# Block size and thickness-averaged edge roughness

**Conventions.** The coordinate $x$ runs across the edge of a resist line. The nominal edge is $x=0$; the developer removes material on the side $x<0$ and the line stands at $x>0$. The film, of thickness $t$, is a stack of layers. Each layer is a row of cubic blocks of side $d$, and a block is removed whole or stays whole. The edge of one layer lies at $e$, and the thickness-averaged edge is

$$\bar e=\frac1t\int_0^t e(z)\,dz .$$

All quantities refer to one position along the line. Variances are taken over the random lattice offsets of the layers, and $\sigma$ is the square root of the variance of $\bar e$. The block lattice is the sole source of roughness in this model.

## Comment 1. On "each layer contributes $d^2/12$"

*The gap: does the value depend on the rule that decides the fate of a block cut by the nominal edge?*

**Problem 1.** The block boundaries of a layer lie at $\varphi+kd$, with integer $k$ and $\varphi$ uniform on $[0,d)$. A block is removed if more than a fraction $\theta$ of its width lies at $x<0$, where $0\le\theta<1$. Find the mean and variance of $e$.

**Solution.** One block has its left face $a$ in $[-d,0)$, namely the block with $a=\varphi-d$. Hence $a$ is uniform on that interval. The fraction of this block at $x<0$ is $-a/d$, which leaves two cases:

- If $a<-\theta d$, the block is removed and the edge is its right face, $e=a+d$. These values fill the interval from $0$ to $(1-\theta)d$.
- If $a\ge-\theta d$, the block stays and the edge is its left face, $e=a$. These values fill the interval from $-\theta d$ to $0$.

Both cases carry the density $1/d$, so $e$ is uniform on an interval of length $d$:

$$\langle e\rangle=\left(\tfrac12-\theta\right)d,\qquad \operatorname{Var}(e)=\frac1d\int_{-d/2}^{d/2}u^2\,du=\frac{d^2}{12}.$$

The removal rule moves the mean edge and leaves the variance unchanged. If the layer offsets are independent, a threshold $\theta$ common to all layers therefore shifts the averaged edge but does not change its roughness.

## Comment 2. On "averaging over the thickness gives $d^3/(12t)$"

*The gap: where does the third power come from, and which premise carries it?*

**Problem 2.** Let $t=Nd$ with integer $N$, and let the offsets of the $N$ layers be independent. Find the variance of $\bar e$. Then repeat the calculation for layers in which the edges of every pair have the same correlation coefficient $c\ge0$.

**Solution.** The integral over $z$ becomes $\bar e=(e_1+\dots+e_N)/N$. With $\delta_i=e_i-\langle e_i\rangle$,

$$\operatorname{Var}(\bar e)=\frac1{N^2}\left[\sum_i\langle\delta_i^2\rangle+\sum_{i\ne j}\langle\delta_i\delta_j\rangle\right].$$

Independence makes each term of the second sum zero. The first sum is $Nd^2/12$, so

$$\boxed{\sigma^2=\frac{d^2}{12N}=\frac{d^3}{12\,t}}$$

Two powers of $d$ come from the block width across the edge, and the third comes from the block height, through $N=t/d$. For blocks of width $w$ and height $h$ the same steps give $w^2h/(12t)$. The block length along the line does not enter.

For correlated layers the second sum has $N(N-1)$ terms, each equal to $c\,d^2/12$:

$$\operatorname{Var}(\bar e)=\frac{d^2}{12}\left[\frac1N+\left(1-\frac1N\right)c\right].$$

For $c=1$ the layers move together and the variance is $d^2/12$ at any thickness. For fixed $c>0$ it tends to $c\,d^2/12$ as $N$ grows. With the same fixed $c$ for every pair, the variance is thus proportional to $1/t$ only if $c=0$, which independence guarantees.

## Comment 3. On "$N=t/d$"

*The gap: $t/d$ need not be an integer.*

**Problem 3.** The stack has $n\ge1$ complete layers and a top layer cut to the height $fd$, with $0\le f<1$, so that $t=(n+f)d$. The offsets are independent. Find the variance and compare it with $d^3/(12t)$.

**Solution.** Each layer enters $\bar e$ with its share of the thickness. A complete layer has weight $1/(n+f)$, and the cut layer has weight $f/(n+f)$. The variance of a sum of independent terms contains the squared weights:

$$\sigma^2=\frac{d^2}{12}\,S,\qquad S=\frac{n+f^2}{(n+f)^2}.$$

Division by $d^3/(12t)=d^2/[12(n+f)]$ gives

$$\frac{\sigma^2}{d^3/(12t)}=\frac{n+f^2}{n+f}=1-\frac{f(1-f)}{n+f}.$$

Since $f(1-f)\le\frac14$, the cut layer lowers the variance by a fraction of at most $d/(4t)$. This bound is reached by a half layer, $f=\frac12$.

With a common pair correlation $c$, the products of different weights sum to $1-S$, because all weights together sum to 1. The variance is then

$$\frac{d^2}{12}\left[S+(1-S)\,c\right].$$

## Comment 4. On "roughness scales as $M^{3\nu/2}$"

*The gap: which mass is $M$, and what is held fixed?*

**Problem 4.** Let $d=bM^{\nu}$, where $M$ is the molar mass of a removable block divided by a reference molar mass, and $b$ is a constant length. Find the scaling of $\sigma$ at fixed $t$, using $\sigma^2=d^3/(12t)$. Then treat compact blocks of fixed density, and blocks that are aggregates of $g$ chains.

**Solution.** Substitution gives

$$\sigma=\sqrt{\frac{b^3}{12\,t}}\;M^{3\nu/2}.$$

The variance has the exponent $3\nu$, and the square root halves it. The thickness must stay fixed: if $t$ grew in proportion to $d$, then $N$ would be constant and $\sigma\propto d\propto M^{\nu}$.

A compact cubic block of fixed density has a volume $d^3$ proportional to its mass. Hence $\nu=\frac13$ and $\sigma\propto M^{1/2}$. For $\nu=\frac12$ the result is $\sigma\propto M^{3/4}$.

If the block is an aggregate of $g$ chains of mass $M_c$, the mass in the law is $M=gM_c$. At fixed $g$ the exponent carries over to $M_c$. If instead $g\propto1/M_c$, the aggregate mass is constant and $\sigma$ does not depend on the chain mass.

## Comment 5. On putting in numbers

*The gap: the example has a cut layer, and a line has two edges.*

**Problem 5.** A novolac film of thickness 300 nm is modelled as a stack of cubic aggregates of side 8 nm, each removed whole, with independent offsets in the layers.

1. Find the rms roughness of one layer and of the thickness-averaged edge.
2. Find the pair correlation $c$ that would double the variance.
3. Find the rms fluctuation of the thickness-averaged line width if the offsets at the two edges are independent.
4. Find the edge roughness for compact aggregates of four times the mass at the same density and film thickness, using $d^3/(12t)$.

**Solution.**

**Part 1.** One layer has the rms value $d/\sqrt{12}$, which is 2.31 nm. The ratio $t/d$ is 37.5, so the stack has 37 complete layers and a half layer. The formula for complete layers, $\sqrt{d^3/(12t)}$, gives 0.377 nm. The half layer lowers the variance by the fraction $d/(4t)$, here 0.00667. The thickness-averaged edge therefore has the rms roughness $\sigma=d\sqrt{S/12}$, which is **0.376 nm**.

**Part 2.** The variance doubles when $(1-S)\,c=S$, hence $c=S/(1-S)$, which is 0.0272. A correlation of this size between all pairs of layers adds as much variance as the independent offsets supply.

How far can a thicker film smooth the edge when its layers are correlated? The plot shows the rms roughness of the thickness-averaged edge against $t$ for blocks of side 8 nm and four values of the common pair correlation $c$. Only for $c=0$ does the roughness keep falling towards zero; for $0<c<1$ it levels off towards $d\sqrt{c/12}$, and the ripples at small $t$ come from the cut top layer.

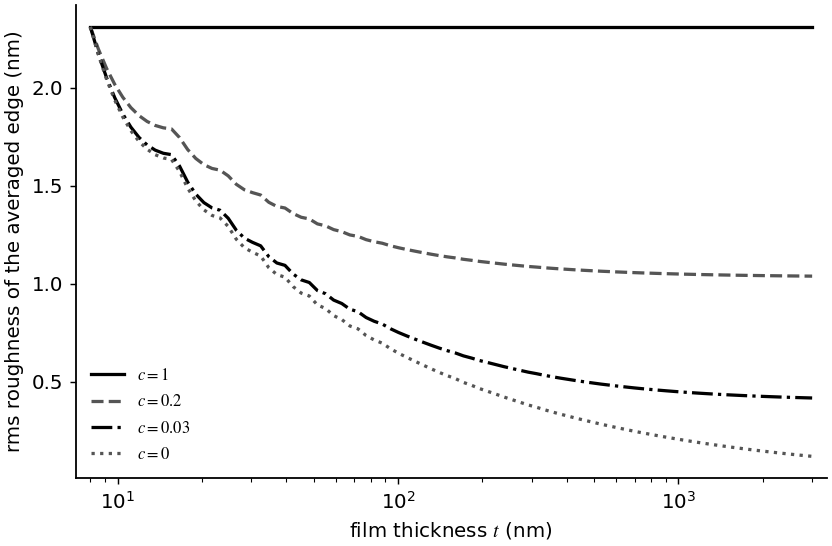

**Part 3.** The width is the difference of two edge positions. Their variances add when the offsets are independent, so the rms width fluctuation is $\sqrt2\,\sigma$, which is 0.532 nm.

The premise matters. Suppose that each layer is one rigid lattice across the whole line, that $\theta=\frac12$, and that the nominal width is an integer multiple of $d$. Each edge then goes to the nearest block boundary, both edges of a layer shift by the same amount, and the width does not fluctuate.

**Part 4.** For compact aggregates $\nu=\frac13$. The side grows by the factor $4^{1/3}$ to 12.7 nm, and the roughness from $\sqrt{d^3/(12t)}$ grows by the factor $4^{1/2}=2$ to 0.754 nm. By Comment 3, a cut layer lowers the corresponding variance by a fraction of at most $d/(4t)$, here 0.0106.